# Surface electron density from four filling curves

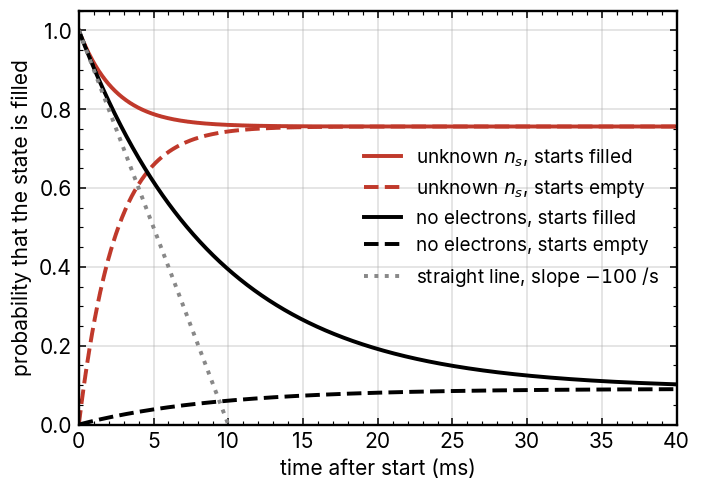

The curves are solutions of a rate equation for one defect state near midgap, where silicon meets its oxide. The state either holds an electron or doesn't. Black is a surface with no free electrons. Red has a constant density $n_s$ of them, which I want to recover. Holes at the surface are negligible throughout.

What catches my eye is the timing. The two red curves have merged well before the middle of the plot, while the black pair is still slightly apart at the right edge. Free electrons make the state fuller, and they also make it forget its starting condition sooner.

**Black curves first.** A state that is certainly filled can only lose its electron, so the initial slope gives the electron emission rate. The dotted tangent puts it at $e_n = 100$ /s. An empty state can refill by taking an electron from the valence band, which is the same as emitting a hole, at rate $e_p$. The black curves are closing in on about 0.09, where filling balances emptying:

$$e_p \approx 100 \times \frac{0.09}{0.91} \approx 10\ \text{/s}.$$

**Now the red level.** Call the height where the red curves merge $h$. My guess is that free electrons add one process, capture into the empty state, at rate $c_n n_s$, with $c_n$ the capture coefficient. Balance then requires

$$\frac{h}{1-h} = \frac{c_n n_s + e_p}{e_n}.$$

With $h$ read off the plot, the left side comes to about 3.1, so filling runs at about 310 /s. Taking away $e_p$ leaves 300 /s for capture. A misreading of $h$ by 0.01 would shift this by about 17 /s.

But the level fixes only a ratio. The same $h$ would result if the electrons somehow hindered emission, cutting $e_n$ to $10/3.1 \approx 3.2$ /s, with no capture at all. The timing should decide.

**Quick sum.** The gap between a "starts filled" curve and its "starts empty" partner shrinks exponentially, at the sum of all filling and emptying rates. The final level drops out.

- Extra capture: $300 + 10 + 100 = 410$ /s, so the gap at 4 ms should be $e^{-1.64} \approx 0.19$.
- Hindered emission: $10 + 3.2 \approx 13$ /s, so the gap at 4 ms should still be about 0.95.

I check the vertical distance between the red curves at 4 ms. Capture it is. The start of the solid red curve agrees: it leaves 1.0 in the same direction as the solid black one, so emission from a filled state is unchanged. The red curve bends away only once there are empty states to refill.

**The density.** The curves give the product $c_n n_s$. The calculation uses $c_n = 10^{-8}$ cm³/s, so

$$n_s \approx \frac{300\ \text{/s}}{10^{-8}\ \text{cm}^3\text{/s}} = 3\times10^{10}\ \text{cm}^{-3},$$

about three times the intrinsic density of silicon at room temperature. For a real interface $c_n$ is poorly known, and the density would inherit that uncertainty in full.

**One more thing from the same plot.** This state can generate leakage current by emitting an electron to the conduction band and then a hole to the valence band. The second step needs an empty state, so the steady pair rate is $e_p$ times the distance from the final level up to 1.0. Comparing that distance for red and black, I get a drop to roughly a quarter. Yet the fuller red state emits electrons far more often than the black one does. Most of those emissions are simply undone by the next capture: of the 310 refillings per second available to an empty state, only 10 complete a pair. A busier state, and less current from it.